# How the ²Π splitting of a model OH radical responds to five changes

## One operator in place of a sum over pairs

**Student:** I want to predict how the $^2\Pi$ splitting of an OH radical responds when the bond is stretched, the orbitals are contracted, the core is tightened, the spin–other-orbit term is deleted, or the number of $\pi$ electrons is changed. The spin–orbit operator couples pairs of electrons. How can I get even a sign without redoing the sum over pairs each time?

**Lecturer:** Do that sum once. We treat an OH radical of a process plasma as an isolated molecule with fixed nuclei. Each state is a single determinant of prescribed orthonormal orbitals, and we work to first order in the Breit–Pauli spin–orbit operator. In atomic units,

$$H_{\rm SO}=\sum_i \mathbf h^{(1)}(i)\cdot\mathbf s_i+\sum_{i\ne j}\mathbf g(i,j)\cdot(\mathbf s_i+2\mathbf s_j),\tag{1}$$

$$\mathbf h^{(1)}(i)=\kappa\sum_N Z_N\frac{\mathbf r_{iN}\times\mathbf p_i}{r_{iN}^3},\qquad \mathbf g(i,j)=-\kappa\,\frac{\mathbf r_{ij}\times\mathbf p_i}{r_{ij}^3}.$$

Here $\kappa=\alpha^2/2$, with $\alpha$ the fine-structure constant. The vector $\mathbf r_{iN}$ points from nucleus $N$ to electron $i$, $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and the double sum runs over ordered pairs. The part with $\mathbf s_i$ is the same-orbit term, and the part with $2\mathbf s_j$ is the other-orbit term.

Take real basis functions $\chi_p$. In $(pq|\mathbf g|rs)$ the pair $p,q$ belongs to electron 1, on which the momentum acts, and $r,s$ to electron 2. Since $\mathbf g(1,2)=\kappa\nabla_1(1/r_{12})\times\mathbf p_1$, an integration by parts gives

$$(pq|g_z|rs)=i\kappa\,[J_{pq}|\chi_r\chi_s],\qquad J_{pq}=\partial_x\chi_p\,\partial_y\chi_q-\partial_y\chi_p\,\partial_x\chi_q,\tag{2}$$

where $[u|w]=\iint u(1)\,w(2)/r_{12}$ is the Coulomb integral of two distributions. The other components follow by cyclic permutation. The integral is thus antisymmetric in $p,q$ and symmetric in $r,s$. In the same way, $h^{(1)}_{z,pq}=-i\kappa\sum_N Z_N\int J_{pq}/r_{1N}$.

**Student:** A closed shell has no net spin. Averaging over it should remove everything that contains $\mathbf s_j$.

**Lecturer:** Write out the average. With $V=\mathbf g(1,2)\cdot(\mathbf s_1+2\mathbf s_2)$ and $\omega$ running over the occupied spin orbitals, the mean field between spin orbitals $\psi$ and $\psi'$ is

$$F_{\psi\psi'}=\langle\psi|\mathbf h^{(1)}\cdot\mathbf s|\psi'\rangle+\sum_\omega\Big[\langle\psi\omega|V|\psi'\omega\rangle+\langle\omega\psi|V|\omega\psi'\rangle-\langle\psi\omega|V|\omega\psi'\rangle-\langle\omega\psi|V|\psi'\omega\rangle\Big].\tag{3}$$

There are four terms because $V$ is not symmetric in the two electrons. Let $\psi$ be $\chi_p$ with spin $\mu$, let $\psi'$ be $\chi_q$ with spin $\nu$, and sum over the two spins $\tau$ of a doubly occupied orbital $m$.

In a direct term, the spin operator acting on the closed-shell electron gives $\sum_\tau\langle\tau|\mathbf s|\tau\rangle=0$. Acting on the other electron, it gives $2\langle\mu|\mathbf s|\nu\rangle$. In an exchange term the spins form a chain, $\sum_\tau\langle\mu|\mathbf s|\tau\rangle\langle\tau|\nu\rangle=\langle\mu|\mathbf s|\nu\rangle$, with the same result whichever electron carries the operator. The coefficients of $\langle\mu|\mathbf s|\nu\rangle$ are therefore these:

| Spatial integral | From $\mathbf s_1$ | From $2\mathbf s_2$ |
|---|---|---|
| $(pq\vert\mathbf g\vert mm)$ | 2 | 0 |
| $(mm\vert\mathbf g\vert pq)$ | 0 | 4 |
| $(pm\vert\mathbf g\vert mq)$ | −1 | −2 |
| $(mq\vert\mathbf g\vert pm)$ | −1 | −2 |

**Student:** So the other-orbit term survives in exchange. But that 4 gives it a Coulomb part too.

**Lecturer:** A further premise removes it. Let the doubly occupied orbitals be real, $\phi_m=\sum_r T_{rm}\chi_r$, so that the density matrix $P_{rs}=2\sum_m T_{rm}T_{sm}$ is symmetric. The second row then contracts a symmetric $P_{rs}$ with the antisymmetric $(rs|\mathbf g|pq)$ and vanishes. What remains is $F=\mathbf h\cdot\mathbf s$, with

$$\mathbf h_{pq}=\mathbf h^{(1)}_{pq}+\sum_{rs}P_{rs}\Big[(pq|\mathbf g|rs)-\tfrac32(pr|\mathbf g|sq)-\tfrac32(sq|\mathbf g|pr)\Big].\tag{4}$$

The coefficients are half those of the table because $P$ counts two electrons per orbital. The same-orbit term supplies the Coulomb part and $\tfrac12$ of each exchange factor. The other-orbit term supplies no Coulomb part and the remaining 1.

## From the mean field to the splitting

**Student:** We assume the configuration $1\sigma^2\,2\sigma^2\,3\sigma^2\,1\pi^3$. That is not a closed shell, so which $P$ do I use?

**Lecturer:** Use that of the filled shell $1\pi^4$, built from the same orbitals. It is a singlet, and (1) is a vector operator in spin space, so its expectation value there is zero. Now remove the electron in spin orbital $\psi$. By the Slater–Condon rules, the terms lost are its one-electron term and all pair terms that contain it, and these add up to $F_{\psi\psi}$. The first-order energy of the radical is $-F_{\psi\psi}$.

**Student:** But you have put ten electrons into the field of a nine-electron molecule.

**Lecturer:** The term $\omega=\psi$ in (3) cancels between its direct and exchange parts, so no electron acts on itself.

Put the bond along $z$ and call the real $\pi$ orbitals $\chi_x$ and $\chi_y$. For a spin orbital of definite $s_z$, the diagonal element of $F$ comes from $h_zs_z$. By (2) and (4), $h_z$ is imaginary and antisymmetric. Within the $\pi$ pair it is therefore $\zeta l_z$, where $h_{z,xy}=-i\zeta$, because $\langle\chi_x|l_z|\chi_y\rangle=-i$.

A state with orbital projection $\Lambda=\pm1$ and spin projection $M_S=\pm\tfrac12$ lacks an electron with $l_z=-\Lambda$ and $s_z=-M_S$. Hence

$$E=A\Lambda M_S,\qquad A=E(^2\Pi_{3/2})-E(^2\Pi_{1/2})=-\zeta.\tag{5}$$

For positive $\zeta$ the $^2\Pi_{3/2}$ level lies lower, and a positive $\Delta\zeta$ widens the splitting.

## A model with closed-form integrals

**Student:** To predict signs I still need the integrals.

**Lecturer:** Put all orbitals on the oxygen nucleus, of charge $Z$ = 8, and a bare proton on the axis at distance $L$. With $\rho$ the distance from the oxygen nucleus, take five normalized Gaussians:

$$\chi_1\propto e^{-a_1\rho^2},\qquad\chi_2\propto e^{-a_2\rho^2},\qquad(\chi_x,\chi_y,\chi_z)\propto(x,y,z)\,e^{-b\rho^2}.$$

The assumed parameters are $a_1$ = 20, $a_2$ = 0.5 and $b$ = 1.5, all in bohr⁻², and $L$ = 1.8 bohr. Every number that follows belongs to this model.

Let $1\sigma$ be $\chi_1$, let $2\sigma$ be $\chi_2$ orthogonalized to it, and let $3\sigma$ be $\chi_z$. Then $P_{xx}=P_{yy}=P_{zz}=2$. The two $s$ functions span two filled orbitals, so their block of $P$ is twice the inverse of their overlap matrix. That matrix has the elements $S_{rs}=[2\sqrt{a_ra_s}/(a_r+a_s)]^{3/2}$, and I write $S$ for $S_{12}$.

Start with the nuclei. Differentiation gives

$$J_{xy}=-\tfrac12(\partial_x^2+\partial_y^2)\,G,\qquad G=(2b/\pi)^{3/2}e^{-2b\rho^2}.$$

The potential of $G$ is $\operatorname{erf}(\sqrt{2b}\,\rho)/\rho$. Applying the same derivatives to it shows that a unit charge on the axis at distance $L$ adds $\kappa Q(L)/L^3$ to $\zeta$, where

$$Q(L)=\operatorname{erf}(\sqrt{2b}\,L)-2\sqrt{2b/\pi}\;L\,e^{-2bL^2}\tag{6}$$

is the fraction of $G$ inside the radius $L$. The limit $L\to0$ gives the oxygen term $\kappa ZR$, with

$$R=\frac{4(2b)^{3/2}}{3\sqrt\pi}=\langle\chi_x|\rho^{-3}|\chi_x\rangle.$$

**Student:** And the electrons subtract from $Z$?

**Lecturer:** Inserting (2) in (4) shows that they add $-\kappa R\sum_{rs}P_{rs}f_{rs}$ to $\zeta$, where $f_{rs}=C_{rs}+\tfrac32X_{rs}$ and

$$RC_{rs}=[J_{xy}|\chi_r\chi_s],\qquad RX_{rs}=-[J_{xr}|\chi_s\chi_y]-[J_{sy}|\chi_x\chi_r].\tag{7}$$

Their signs have to be calculated. Use Fourier transforms $\tilde u=\int u\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, for which

$$[u|w]=\frac2\pi\int_0^\infty\overline{\tilde u^{*}\tilde w}\;dk,$$

the bar denoting the average over directions of $\mathbf k$. The transform of $J_{xy}$ is $\tfrac12(k_x^2+k_y^2)e^{-k^2/8b}$, and that of a product of two $s$ functions is $S_{rs}e^{-k^2/[4(a_r+a_s)]}$.

For exchange with $s$ functions, differentiation gives $J_{xr}=-2a_r\chi_r\chi_y$ and $J_{sy}=-2a_s\chi_s\chi_x$. Thus $RX_{rs}=2(a_r+a_s)[\chi_r\chi_x|\chi_s\chi_x]$, a multiple of an ordinary exchange integral. The transform of $xe^{-\gamma\rho^2}$ is $-i(k_x/2\gamma)(\pi/\gamma)^{3/2}e^{-k^2/4\gamma}$, and the integrals over $k$ give

$$C_{rs}=\left(\frac{2\sqrt{a_ra_s}}{a_r+a_s+2b}\right)^{3/2},\qquad X_{rs}=\frac{2b\,(a_r+a_s)}{(a_r+b)(a_s+b)}\,C_{rs}.\tag{8}$$

For the $p$ functions, $\chi_z^2$ transforms to $(1-k_z^2/4b)e^{-k^2/8b}$ and $\chi_y\chi_z$ to $-(k_yk_z/4b)e^{-k^2/8b}$, and likewise for the other axes. As with an $s$ function, $RX_{zz}=4b[\chi_y\chi_z|\chi_y\chi_z]$. The $\pi$ orbitals behave differently: $J_{xx}=J_{yy}=0$, so (7) gives $X_{xx}=-C_{xx}$ and $X_{yy}=-C_{yy}$. With $\eta=2^{-3/2}$,

$$C_{zz}=\tfrac7{10}\eta,\qquad X_{zz}=\tfrac3{10}\eta,\qquad C_{xx}=C_{yy}=\tfrac25\eta,\qquad X_{xx}=X_{yy}=-\tfrac25\eta.\tag{9}$$

Collecting the terms,

$$\zeta=\kappa R\,(Z-Z_s-Z_\sigma-Z_\pi)+\kappa\,\frac{Q(L)}{L^3},\tag{10}$$

with the screening charges

$$Z_s=\frac{2(f_{11}+f_{22}-2Sf_{12})}{1-S^2},\qquad Z_\sigma=\tfrac{23}{10}\eta,\qquad Z_\pi=-\tfrac45\eta.\tag{11}$$

| Orbitals | $\sum PC$ | $\sum PX$ | Screening charge |
|---|---|---|---|
| $1\sigma$ and $2\sigma$ | 2.008 | 0.532 | 2.806 |
| $3\sigma$ | 0.495 | 0.212 | 0.813 |
| $1\pi$ | 0.566 | -0.566 | -0.283 |

With energies quoted as wavenumbers, one unit of charge is worth $\kappa R$ = 22.84 cm⁻¹. The oxygen nucleus contributes 182.7 cm⁻¹, the electrons take away 76.2 cm⁻¹, and the proton adds 1.0 cm⁻¹. The result is $\zeta$ = 107.5 cm⁻¹, so $^2\Pi_{3/2}$ lies lower. Each change below starts from this reference.

## Change 1: stretch the bond

**Student:** Increase $L$ to 2.0 bohr with the orbitals fixed. The factor $L^{-3}$ falls but $Q$ rises, so I cannot see the sign.

**Lecturer:** The ratio $Q(L)/L^3$ is $4\pi/3$ times the mean of $G$ over a ball of radius $L$. Since $G$ decreases outward, that mean falls as the ball grows, and the splitting must narrow. For the size, put $Q=1$ at both distances. The change in $\kappa/L^3$ predicts $\Delta\zeta$ = −0.2715 cm⁻¹.

Equation (10) gives −0.2713 cm⁻¹, less than one percent of $\zeta$. With these orbitals held fixed, no stretch can remove more than the proton's whole contribution.

## Change 2: contract all orbitals

**Student:** Then let the orbitals change. Divide all their lengths by $\lambda$ = 1.05, which multiplies every exponent by $\lambda^2$. More charge now sits close to the nucleus, so the screening should grow. That could cancel the gain in $R$.

**Lecturer:** The $\pi$ orbital that samples the charge has shrunk by the same factor. The quantities $S$, $C$ and $X$ depend on ratios of exponents, so no screening charge in (11) moves. Meanwhile $R\propto b^{3/2}$ grows by $\lambda^3$, and the splitting widens.

To first order in $\lambda-1$, the first term of (10) grows by the fraction $3(\lambda-1)$, which predicts $\Delta\zeta$ = +16.0 cm⁻¹. Evaluating (10) with the new exponents gives +16.8 cm⁻¹. Using $\lambda^3-1$ in place of $3(\lambda-1)$ reproduces that value to better than one part in a thousand, the remainder being the change in the proton's $Q$.

## Change 3: tighten the core

**Student:** Now raise $a_1$ to 40 bohr⁻² and leave $a_2$ and $b$ alone. This time the core does withdraw inside the $\pi$ orbital. By Gauss's law it screens better, so the splitting must narrow.

**Lecturer:** Your argument describes the Coulomb part, which by itself would give $\Delta\zeta$ = -2.72 cm⁻¹. Include exchange before you settle the sign. For a single $s$ function of exponent $a$, put $t=a/(a+b)$. Equation (8) gives $C=t^{3/2}$ and $X=4t^{5/2}(1-t)$, so the screening per electron is

$$f(t)=t^{3/2}+6t^{5/2}(1-t),\qquad \frac{df}{dt}=\tfrac32\sqrt t\,(1+10t-14t^2).\tag{12}$$

It has a maximum at $t_*=(5+\sqrt{39})/14$ = 0.803 and falls from there to $f(1)=1$. Our core moves from $t$ = 0.930 to 0.964, both beyond the maximum. It loses more exchange screening than it gains in Coulomb screening, and $f$ drops from 1.247 to 1.144. I predict a wider splitting. The two core electrons contribute $-2\kappa R\,\Delta f$ = +4.68 cm⁻¹.

**Student:** Those values of $f$ exceed 1. How can one electron screen more than one unit of charge?

**Lecturer:** Gauss's law bounds $C$, and $t^{3/2}$ does stay below 1. The exchange part of $f$ is $\tfrac32X=(6a_1/R)[\chi_1\chi_x|\chi_1\chi_x]$, a positive multiple of the Coulomb integral of a distribution with itself. It is positive, and it is not an enclosed charge, so that bound does not apply to the sum.

Now the calculation: (10) gives $\Delta\zeta$ = +1.84 cm⁻¹.

**Student:** Your sign holds, but the size is less than half your estimate.

**Lecturer:** The estimate left out $2\sigma$, which must stay orthogonal to the new core. The overlap $S$ falls from 0.171 to 0.104, and the negative term $-2Sf_{12}$ in (11) shrinks in magnitude. The share of $2\sigma$ in the screening, $Z_s-2f_{11}$, rises from 0.313 to 0.437. That contributes -2.84 cm⁻¹ and accounts for the difference.

The core exponent $a_1$ is varied in the figure, which shows $\Delta\zeta$ measured from the reference $a_1$ = 20 bohr⁻², with $a_2$ = 0.5 bohr⁻², $b$ = 1.5 bohr⁻² and $L$ = 1.8 bohr held fixed. The Coulomb part alone falls steadily as the core tightens, whereas the core-pair estimate, which includes exchange, turns upward at $t=t_*$, or $a_1$ = 6.1 bohr⁻². Including $2\sigma$ moves the minimum to a larger exponent, still below the reference, so for every tighter core shown the splitting widens, but by less than the core pair alone predicts.

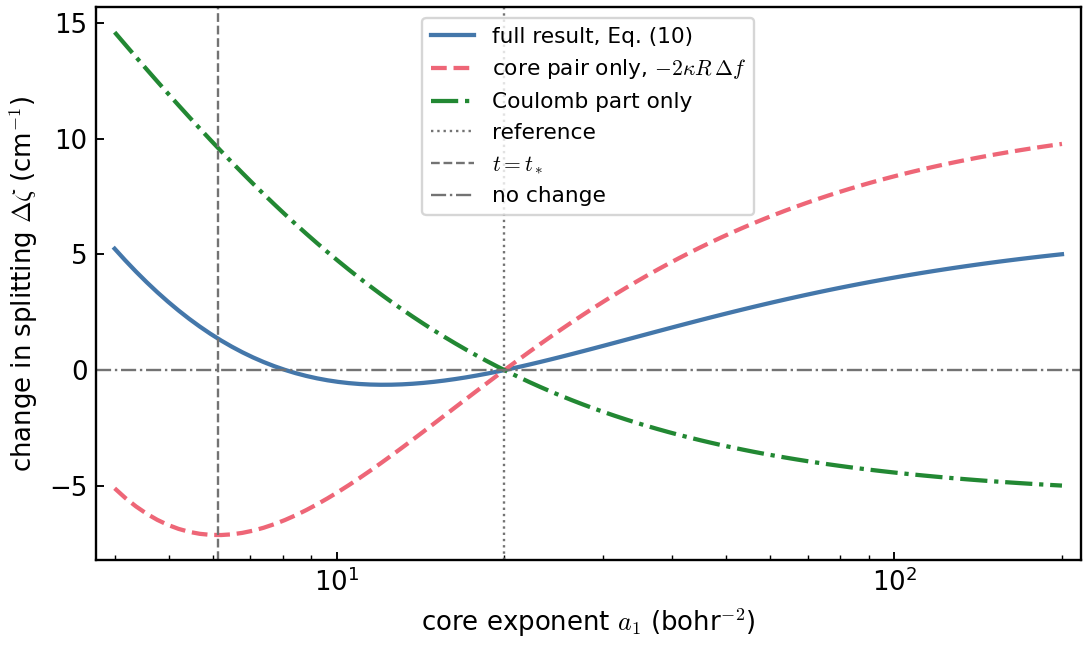

## Change 4: delete the other-orbit term

**Student:** Replace $\mathbf s_i+2\mathbf s_j$ by $\mathbf s_i$ in (1). The Coulomb part is untouched, and each exchange factor falls from $\tfrac32$ to $\tfrac12$. That is less screening, so the splitting widens.

**Lecturer:** Your factors give

$$\Delta\zeta=\kappa R\sum_{rs}P_{rs}X_{rs},$$

but the terms of this sum differ in sign. By (9), the three $p$ orbitals together give $2(\tfrac3{10}-\tfrac45)\eta=-\eta$, which is -0.354. The core pair gives $8t^{5/2}(1-t)$, which is 0.466. The core outweighs the $p$ shell, so with these exponents I too predict a wider splitting. Leaving out $2\sigma$, the estimate is +2.56 cm⁻¹.

The full sum gives $\Delta\zeta$ = +4.08 cm⁻¹.

**Student:** That is less than a twentieth of $\zeta$. Can I conclude that each shell's other-orbit contribution is that small?

**Lecturer:** No. The two $s$ orbitals contribute +12.15 cm⁻¹ to this change, $3\sigma$ contributes +4.85 cm⁻¹, and the $\pi$ shell contributes -12.92 cm⁻¹. Each is larger in magnitude than their sum.

The ratio of other-orbit to same-orbit exchange, however, is 2 to 1 for any density allowed in (4). Deleting all exchange therefore changes $\zeta$ by $\tfrac32$ times as much, here +6.12 cm⁻¹.

## Change 5: remove two π electrons

**Student:** Go from $\pi^3$ to $\pi^1$ with the orbitals fixed. The hole becomes an electron, so $A$ changes sign. Two screening electrons have gone, so its magnitude should grow.

**Lecturer:** The sign does change. The $\pi^1$ state is one electron added to the closed shell $1\sigma^2\,2\sigma^2\,3\sigma^2$. Hence $A=+\zeta_0$, where $\zeta_0$ is (10) with $Z_\pi$ omitted. But $Z_\pi$ is negative: for these orbitals $X=-C$, so $f=-\tfrac12C$. Omitting it lowers the magnitude, by $\tfrac45\eta\,\kappa R$ = 6.46 cm⁻¹.

**Student:** Negative screening sounds like an artefact of averaging.

**Lecturer:** Then sum the pairs directly. Within the $\pi$ shell, (2) and (9) give $(xy|g_z|rs)=i\kappa RC_{xx}\delta_{rs}$, so $g_z(1,2)$ acts as $-\kappa RC_{xx}\,l_z(1)$. In a basis of definite $l_z$ and $s_z$, the $z$ part of the pair operator is diagonal. The transverse parts change $M_S$ and have no expectation value. For $n$ electrons in the shell,

$$E_{\pi\pi}=-\kappa RC_{xx}\sum_{i\ne j}l_{z,i}\,(s_{z,i}+2s_{z,j})=-\kappa RC_{xx}\Big[(n-1)\sum_i l_{z,i}s_{z,i}+2\Big(\Lambda M_S-\sum_i l_{z,i}s_{z,i}\Big)\Big].\tag{13}$$

For $n=1$ this vanishes. For $n=3$, $\sum_i l_{z,i}s_{z,i}=-\Lambda M_S$. The same-orbit part then adds $+2\kappa RC_{xx}$ to the negative $A$, which is the screening you expected. The other-orbit part adds $-4\kappa RC_{xx}$ and outweighs it. Their sum is $-2\kappa RC_{xx}=\kappa RZ_\pi$, the value that (5) and (10) gave.

The calculation takes $A$ from -107.5 cm⁻¹ for $\pi^3$ to +101.1 cm⁻¹ for $\pi^1$. The order of the levels reverses and the splitting narrows.

**Student:** What if I keep $\pi^3$ but put its averaged occupations, $P_{xx}=P_{yy}=\tfrac32$, into (4)?

**Lecturer:** Equation (4) is linear in $P$, so $Z_\pi$ is multiplied by $\tfrac34$. The computed splitting narrows, with $\Delta\zeta=\tfrac14\kappa RZ_\pi$ = -1.62 cm⁻¹. The determinant has not changed, so this shift is an error of that choice of density. The first-order splitting of the $\pi^3$ determinant, with the $\pi$ pairs summed as in (13), is the one that (4) gives with the filled-shell density: 107.5 cm⁻¹ in this model.